Copper seed loss and protection current in aerated acid

Statement

A copper seed of initial thickness h lies under an acid bath that holds dissolved oxygen at the bulk concentration c. The oxygen has the diffusion coefficient D and reaches the metal through a diffusion layer of thickness δ. If this transport limits the corrosion and the copper dissolves as Cu(II), the seed lasts, without applied current, for the time

t_L = hδ/(2V_m D c),   (1)

where V_m is the molar volume of the metal. The cathodic current density that supplies all the oxygen reduction, and so stops the net loss of metal, is the protection current density

i_p = 4FDc/δ,   (2)

where F is the Faraday constant. Under a constant applied cathodic current density i the seed thins at the rate

v = (V_m/2F)(i_p − i).   (3)

For 0 ≤ i < i_p the lifetime is therefore t_L/(1 − i/i_p). At i = i_p the thickness stays constant, and for i > i_p the film grows. The product of (1) and (2),

i_p t_L = 2Fh/V_m,   (4)

is the charge per unit area that corresponds to the metal in the seed, and it contains no property of the bath. Lowering c by some factor lengthens the lifetime and lowers the protection current by that same factor.

Premises and conventions

Amounts are in moles per unit area of seed. The coordinate x runs from the metal surface into the liquid. The oxygen flux J counts positive toward the metal. The applied current density i counts positive when it is cathodic, that is, when the external circuit delivers electrons to the seed. The thinning rate v and the thickness loss Δh count positive when metal is removed.

P1. Geometry. The seed is a flat, continuous film on a support that takes no part in the reactions. The current density and the thinning are uniform, and the lifetime is the time at which the thickness reaches zero. Since h ≪ δ is assumed, the surface is treated as a fixed plane at x = 0.

P2. Chemistry. The species consumed or formed at the surface are Cu, Cu²⁺, O₂, H⁺ and H₂O, and no others. Thus no Cu(I), peroxide or hydrogen leaves the surface, no oxide builds up, and no second oxidant acts. No charge accumulates at the interface. The bath supplies the protons needed and, when the film grows, the copper ions.

P3. Transport. Oxygen is dilute, does not react in the liquid, and crosses the layer 0 < x < δ by diffusion with constant D. At x = δ the stirred bath keeps its concentration at the constant value c.

P4. Transport control. Every oxygen molecule that reaches the surface is reduced there.

P5. Steady state. The oxygen content of the layer is constant in time from the moment of immersion.

Equations (1) to (4) hold under P1 to P5. The first derivation starts without P4 and recovers it as a limit. The second starts without P5 and bounds the error made by adopting it.

First derivation: diffusion profile and mixed potential

The surface is treated as one electrode at which two partial reactions run side by side at a common potential:

O₂ + 4H⁺ + 4e⁻ → 2H₂O,
Cu ⇌ Cu²⁺ + 2e⁻.

Let η be the electrode potential minus the equilibrium potential of the Cu²⁺/Cu couple in the bath, and let f = F/RT, with R the gas constant and T the temperature. The concentrations of Cu²⁺ and H⁺ at the surface are taken as fixed.

Oxygen supply. In the steady state Fick's second law for the concentration C(x) reduces to d²C/dx² = 0. With C(δ) = c and a surface value C(0) = c_s that is still unknown, the solution and the flux toward the metal are

C(x) = c_s + (c − c_s)x/δ,
J = D dC/dx = D(c − c_s)/δ.   (5)

Oxygen consumption. The reduction is taken to be irreversible and of first order in oxygen, with a rate constant of Tafel form:

J = k(η)c_s,   k(η) = k₀ exp(−βfη),   β > 0.

Supply and consumption are equal. Define the ratio of the reaction rate constant to the transport coefficient D/δ as K(η) = k(η)δ/D, and write K₀ = K(0). Then c − c_s = Kc_s, so that

c_s = c/(1 + K),   J(η) = (Dc/δ) K/(1 + K).   (6)

The flux is smaller than Dc/δ at every finite K, and it falls as η rises.

Copper reaction. The net anodic current density of the copper couple is taken to obey the Butler–Volmer law

j(η) = j₀[exp(α_a fη) − exp(−α_c fη)],   (7)

with a positive exchange current density j₀ and positive transfer coefficients α_a and α_c. This function rises strictly from −∞ to +∞ and vanishes at η = 0. Each dissolved atom releases two electrons, so Faraday's law gives the thinning rate

v = V_m j/(2F).   (8)

Charge balance. Oxygen reduction takes up the current density 4FJ. The electrons come from the external circuit and from dissolving copper, so 4FJ = i + j, or

i = 4FJ(η) − j(η).   (9)

The right side falls strictly from +∞ to −∞ as η rises. Each applied current therefore fixes one potential, the mixed potential.

Open circuit. At η = 0 the right side of (9) is positive, so its zero lies at a corrosion potential η_c > 0. There j = 4FJ, and (8) gives v = 2V_m J(η_c). This rate does not depend on the remaining thickness, so the lifetime is h/v. With (6),

t_life = [hδ/(2V_m D c)] [1 + 1/K(η_c)].   (10)

Protection. By (8) the thickness is constant when j = 0, which by (7) means η = 0. Equation (9) then requires the current density

i = 4FJ(0) = (4FDc/δ) K₀/(1 + K₀).   (11)

Limit of transport control. It remains to show that K grows without bound when k₀ does, although the potential shifts with k₀. For i ≥ 0, equations (6) and (9) give j < 4FDc/δ. Hence η < η*, where η* is defined by j(η*) = 4FDc/δ and does not depend on k₀. It follows that

K(η) > K₀ exp(−βfη*),

and the right side tends to infinity with k₀. In this limit c_s tends to zero and J to Dc/δ, which is P4. Equation (10) becomes (1), and (11) becomes (2). Equation (9) becomes j = i_p − i, and inserting this in (8) gives (3).

For finite k₀, equations (10) and (11) show that the steady-state lifetime is longer than t_L and that the current needed for protection is smaller than i_p.

Second derivation: conservation laws and random walks

This route counts atoms, charges and the fates of single oxygen molecules. It uses no electrode potential, no partial currents and no concentration profile.

Atoms and charge. Suppose that, up to the time t, the surface has consumed the amounts N of O₂, L of copper metal and p of H⁺, has formed the amounts m of Cu²⁺ and s of H₂O, and has received the amount q/F of electrons from the circuit. Here q is the cathodic charge passed per unit area. By P2 nothing else takes part, and the conservation laws read

copper:   L = m,
oxygen:   2N = s,
hydrogen:   p = 2s,
charge:   p − q/F = 2m.

The second and third give p = 4N. The first and fourth then give L = 2N − q/(2F). The thickness lost is V_m L, so

Δh = V_m [2N − q/(2F)].   (12)

This holds for any mechanism and any time dependence allowed by P2. What remains is to find N(t).

The walk. Divide the layer by planes at x = nℓ, with n = 0, 1, …, M and δ = Mℓ. Each oxygen molecule hops independently and without memory to each of its two neighbouring planes at the rate Γ. A free walker then has the mean square displacement 2Γℓ²t. The Einstein relation equates this to 2Dt, so

Γ = D/ℓ².

Plane M stands for the bath and holds the fixed mean amount cℓ. A molecule that hops onto it rejoins the bath, and a molecule that hops onto plane 0 is reduced, as P4 requires. From any inner plane there is a nonzero chance of reaching an end within M hops, so each walk ends at one of the two with probability one. The continuous layer is the limit M → ∞ at fixed δ.

Probability of capture. Let P_n be the probability that a walk from plane n ends on the metal. The first hop goes either way with probability 1/2, so

P_n = (P_(n−1) + P_(n+1))/2,   P_0 = 1,   P_M = 0.

The recurrence says that successive differences of P_n are equal. The M differences add up to −1, and therefore

P_n = 1 − n/M.   (13)

Counting the captured molecules. Call a molecule in the layer marked if its present walk is going to end on the metal. The bath sends molecules onto plane M − 1 at the rate Γcℓ, and the fraction P_(M−1) = 1/M of them is marked. Marked molecules thus enter at the constant rate

Γcℓ/M = Dc/(Mℓ) = Dc/δ,

whatever the spacing ℓ. If a_n(t) is the mean amount on plane n, the marked amount present in the layer is

U(t) = Σ a_n(t) P_n,

where the sum runs over n = 1, …, M − 1. A marked molecule that was present at the start or has entered since is either still in the layer or has been reduced. Hence

N(t) = Dct/δ + U(0) − U(t).   (14)

For a constant current, q = it. Equations (12) and (14) then combine to

Δh = (V_m/2F)(4FDc/δ − i)t + 2V_m [U(0) − U(t)].   (15)

Under P5 the amounts a_n are constant, and the last term vanishes. Setting i = 0 and Δh = h gives (1). Requiring Δh = 0 at all times gives (2). The ratio Δh/t is (3).

Bound on the start-up error. Now drop P5, and let the layer start with a uniform concentration c₀, which may differ from c. Summing (13) gives

U(0) = c₀ℓ(M − 1)/2 → c₀δ/2.

Let c_max be the larger of c and c₀. A lattice with the amount c_max ℓ on every plane, and with both end planes emitting as reservoirs of that strength, is stationary. The actual population is obtained from this one by leaving out some of the initial molecules, some of those sent by the bath, and all those sent by plane 0. Since the walkers are independent, a_n(t) ≤ c_max ℓ, and so

0 ≤ U(t) ≤ c_max δ/2.

The last term of (15) therefore has a magnitude of at most V_m c_max δ. At open circuit, (15) with Δh = h reads h = h t_life/t_L + 2V_m [U(0) − U(t_life)], which gives

|t_life − t_L|/t_L ≤ V_m c_max δ/h.   (16)

Start-up loss at long times. Let G_n be the mean duration of a walk from plane n, with walks that end in the bath counted as having zero duration. The wait for the first hop has the mean 1/(2Γ), is independent of the path, and is counted with the probability P_n. Thus

G_n = P_n/(2Γ) + (G_(n−1) + G_(n+1))/2,   G_0 = G_M = 0.

The cubic n(M − n)(2M − n) vanishes at both ends and has the second difference −6(M − n). The solution is therefore

G_n = n(M − n)(2M − n)/(6ΓM).

The mean duration of a marked walk is G_n/P_n = n(2M − n)/(6Γ), which is less than δ²/(6D). For t ≫ δ²/D the initial molecules have left and the population is stationary. By Little's law a stationary population equals its rate of entry times its mean time of stay, so

U(∞) = Γcℓ G_(M−1) = cℓ(M² − 1)/(6M) → cδ/6.

In the continuous limit (15) becomes, for t ≫ δ²/D,

Δh = vt + V_m δ(c₀ − c/3),   (17)

with v from (3). The start-up adds a fixed offset to the loss and leaves the final rate unchanged. For c₀ = c the offset is 2V_m cδ/3, and the open-circuit lifetime is t_L − δ²/(3D), provided that t_L ≫ δ²/D.

What each route assumes

Both routes use P1 to P3. In both, δ is an input that stands for the stirring of the bath.

The first route assumes a continuous concentration field in the steady state (P5). It further assumes that the two partial reactions are independent apart from their common potential, that they follow the first-order Tafel law and the Butler–Volmer law, and that the surface concentrations of Cu²⁺ and H⁺ are fixed. It does not assume P4. It turns that premise into the condition K ≫ 1 at the working potential and gives the corrections (10) and (11). The kinetic parameters k₀, β, j₀, α_a and α_c all drop out in the limit.

The second route assumes independent walkers without memory, a reservoir at the outer plane, and complete capture at the metal (P4). Its chemistry is the conservation of three elements and of charge, so it needs neither rate laws nor independent partial reactions. It does not assume P5. It turns that premise into the condition V_m c_max δ/h ≪ 1 and gives the corrections (16) and (17).

In both routes the numerical factors come from P2. Suppose instead that each O₂ takes up ν electrons, that copper leaves as ions of charge z, and that the products depart without reacting further. The balance of electrons is then zL = νN − q/F, which gives

t_L = z hδ/(ν V_m D c),   i_p = νFDc/δ.

Equations (1) and (2) are the case z = 2, ν = 4. Dissolution as Cu(I), with z = 1 and ν = 4, halves the lifetime and leaves the protection current unchanged. Reduction to hydrogen peroxide, with z = 2 and ν = 2, doubles the lifetime and halves the protection current.

Example: a seed in a nitrogen-purged bath

Take a seed of thickness h = 5 nm in a model system with the following assumed parameters: V_m = 7 cm³/mol, D = 2.0 × 10⁻⁵ cm²/s, δ = 50 μm, and an oxygen concentration at air saturation of c_air = 0.25 mol/m³. All results below belong to this model.

Nitrogen is taken to be inert at the seed, so the purge acts through c alone. By Henry's law for a dilute solute, the equilibrium value of c is proportional to the partial pressure of oxygen in the gas. Equations (1) to (3) give the following values for the air-saturated bath and for two purged states, with v taken at open circuit.

c/c_air | v (nm/s) | t_L (s) | i_p (mA/cm²)
1 | 0.140 | 35.7 | 0.386
0.1 | 0.0140 | 357 | 0.0386
0.01 | 0.00140 | 3570 | 0.00386

In each row the product (4) is 13.8 mC/cm².

Finite kinetics. At T = 300 K, assume k₀ = 0.2 cm/s, β = 0.5, j₀ = 1 mA/cm², α_a = 1.5 and α_c = 0.5. Then K₀ = 50. For the air-saturated bath, the root of (9) at i = 0 is η_c = 4.46 mV, where K = 45.9. By (10) the lifetime is 36.5 s, which is 2.2 % longer than t_L. By (11) the current density needed for protection is 0.378 mA/cm².

How fast must the oxygen reduction be for (1) and (2) to hold? The plot shows the lifetime (10) divided by t_L and the protection current density (11) divided by i_p as k₀ varies in the air-saturated bath, with all other parameters held at the values above. At K₀ = 1, where k₀ = D/δ = 0.004 cm/s, the lifetime is about twice t_L and the current is half of i_p; as k₀ rises, the two ratios approach 1 from opposite sides, and at the assumed k₀ = 0.2 cm/s both lie within about 2 % of it.

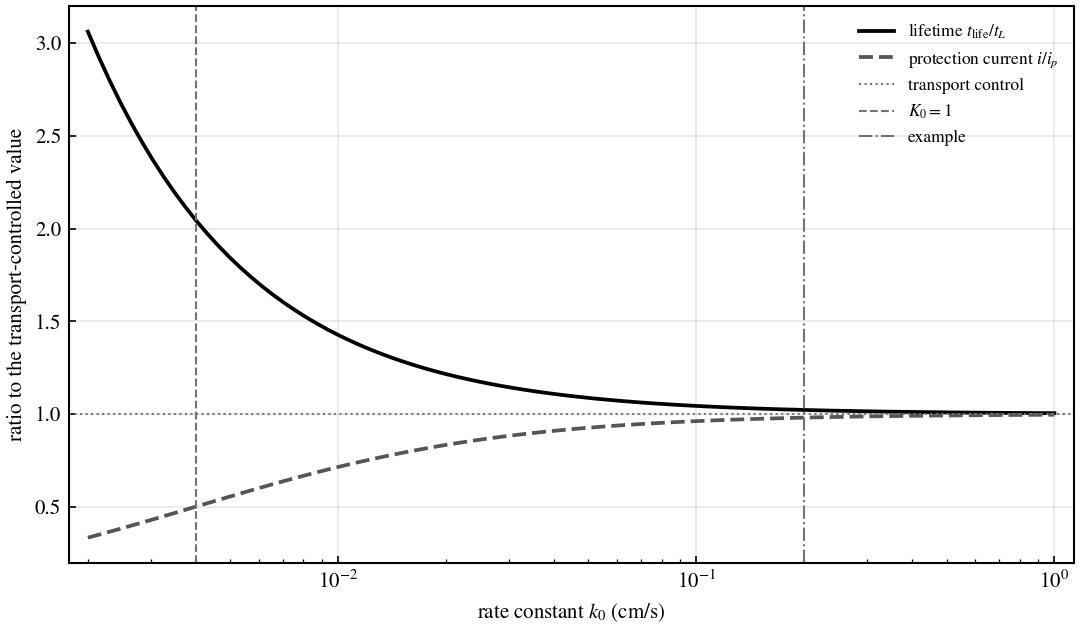

Start-up. Return to complete capture. The diffusion time is δ²/D = 1.25 s. For c_max = c_air, the bound (16) limits the relative change of the lifetime to 1.75 %. In the air-saturated bath with c₀ = c, the start-up shortens the lifetime by 0.417 s. If the seed enters the bath with c/c_air = 0.01 while carrying a layer of air-saturated liquid, so that c₀ = c_air, the offset in (17) is 0.0872 nm. This equals the loss from 62.3 s of steady corrosion in that bath.

Required purge. Let the seed enter with this air-saturated layer and wait for t_w = 10 s without current, and let the allowed loss be Δh_a = 0.2 nm. Since U(t) ≥ 0 and U(0) ≤ c₀δ/2, equation (15) gives

Δh ≤ 2V_m D c t_w/δ + V_m c₀δ.

The loss therefore stays within the allowance if c does not exceed

c* = (Δh_a − V_m c₀δ) δ/(2V_m D t_w) = 0.0201 mol/m³.   (18)

Model the purge as a first-order exchange between a well-mixed bath and the gas,

dc/dθ = −(c − c_g)/τ,

where θ is the purge time before immersion and c_g is the concentration in equilibrium with the residual oxygen of the purge gas. Assume τ = 300 s and c_g = 0.0025 mol/m³, which lies below c*. Starting from air saturation, the solution is c = c_g + (c_air − c_g) exp(−θ/τ), and it reaches c* after

θ* = τ ln[(c_air − c_g)/(c* − c_g)] = 793 s.   (19)

With the bath then held at c*, the seed loses no more than 0.2 nm during the wait, and by (2) a cathodic current density of 0.0310 mA/cm² stops its further steady loss.